## Transverse masses of the Δ2 valleys under [110] compression

### Problem

A model n-type channel represents a Si–Ge alloy with germanium fraction 0.2. It lies in the (001) plane and carries current along [110]. The stress is purely uniaxial along [110], with $\sigma$ = −1 GPa; tension is positive. Find the electron masses of the Δ2 valleys, whose long axis is [001], along $[110]$ and $[1\bar10]$.

All material parameters are assumed for the model:

| Parameter | Assumed value |
|---|---|
| Shear stiffness $C_{44}$ | 80 GPa |
| Shear deformation potential $D$ | 14 eV |
| Band separation $G$ at the unstrained minimum | 0.5 eV |
| Unstrained transverse mass $m_t$ | 0.2 $m_e$ |
| Interband coupling mass $M$ | 0.25 $m_e$ |

### Solution

**Model.** Let $x,y,z$ be the cubic axes and $q$ the wavenumber along $z$, measured from X. The alloy is treated as an averaged crystal with this two-band Hamiltonian:

$$H=\left[\frac{\hbar^2q^2}{2m_l}+\frac{\hbar^2(k_x^2+k_y^2)}{2m_t}\right]\mathbf 1+\frac{\hbar^2k_0q}{m_l}\,\sigma_z+\left(d-\frac{\hbar^2k_xk_y}{M}\right)\sigma_x$$

Here $\sigma_x,\sigma_z$ are Pauli matrices, $m_l$ is the unstrained longitudinal mass, and $d=D\varepsilon_{xy}$ with tensor shear strain $\varepsilon_{xy}$. Normal strains are taken to shift both bands equally, so they leave the masses unchanged.

**Minimum.** With $\delta=d-\hbar^2k_xk_y/M$, the lower band is

$$E=\frac{\hbar^2q^2}{2m_l}+\frac{\hbar^2(k_x^2+k_y^2)}{2m_t}-R,\qquad R=\sqrt{\left(\frac{\hbar^2k_0q}{m_l}\right)^2+\delta^2}$$

Without strain, the minima lie at $q=\pm k_0$, $k_x=k_y=0$, where the bands are separated by $G=2\hbar^2k_0^2/m_l$. With strain, setting $\partial E/\partial q=0$ for $q\ne0$ gives $R=\hbar^2k_0^2/m_l=G/2$. Hence

$$q^2=k_0^2(1-h^2),\qquad h=\frac{2d}{G},\qquad |h|<1$$

The curvature along $q$ there is $\hbar^2(1-h^2)/m_l>0$.

**Masses.** At this minimum $\partial E/\partial\delta=-d/R=-h$. A small in-plane wavevector changes $\delta$ by $-\hbar^2k_xk_y/M$, so to second order

$$\Delta E=\frac{\hbar^2(k_x^2+k_y^2)}{2m_t}+h\,\frac{\hbar^2k_xk_y}{M}$$

Along $[110]$, $k_xk_y=k^2/2$; along $[1\bar10]$, $k_xk_y=-k^2/2$. Comparison with $\hbar^2k^2/2m$ gives

$$\frac1{m_{[110]}}=\frac1{m_t}+\frac hM,\qquad \frac1{m_{[1\bar10]}}=\frac1{m_t}-\frac hM$$

**Strain.** Uniaxial stress along $[110]$ has the shear component $\sigma_{xy}=\sigma/2$. Hooke's law for a cubic crystal, $\sigma_{xy}=2C_{44}\varepsilon_{xy}$, then gives $\varepsilon_{xy}=\sigma/(4C_{44})$.

**Numbers.**

- Shear strain: (−1 GPa)/(4 × 80 GPa) = −0.312 %
- Shear coupling: $d=D\varepsilon_{xy}$ = −43.8 meV
- Ratio: $h=2d/G$ = −0.175, which satisfies $|h|<1$
- Inverse mass shift: $h/M$ = −0.700 $m_e^{-1}$
- Unstrained inverse mass: $1/m_t$ = 5 $m_e^{-1}$

Adding and subtracting the shift gives:

- **$m_{[110]}$ = 0.233 $m_e$**
- **$m_{[1\bar10]}$ = 0.175 $m_e$**

In this model, compression makes the Δ2 electrons heavier along the channel and lighter across it. The mass ratio is $m_{[110]}/m_{[1\bar10]}$ = 1.33. Since $h$ is proportional to $\sigma$, tension of equal magnitude exchanges the two masses.

How do the two transverse masses vary with the stress? The plot shows both against $\sigma$, with $C_{44}$, $D$, $G$, $m_t$ and $M$ held at their values in the table. The curves cross at the unstrained mass of 0.2 $m_e$ and separate on either side, the heavier mass rising by more than the lighter one falls.

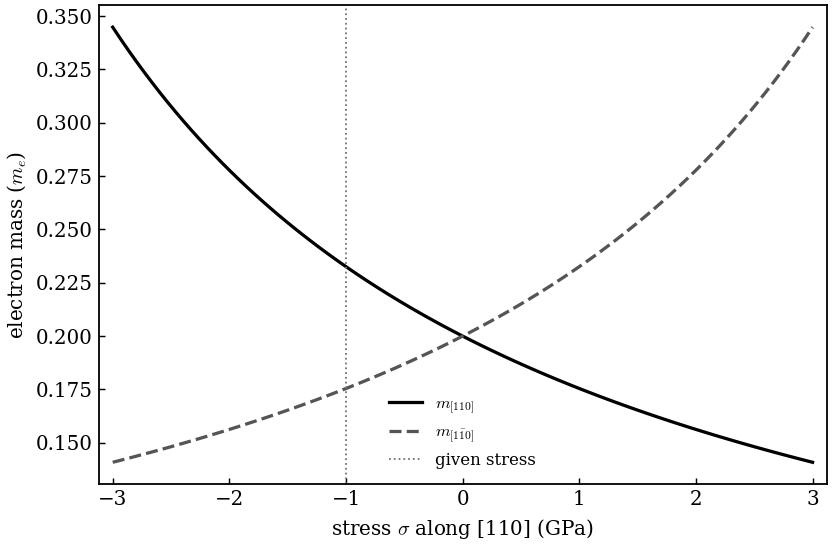

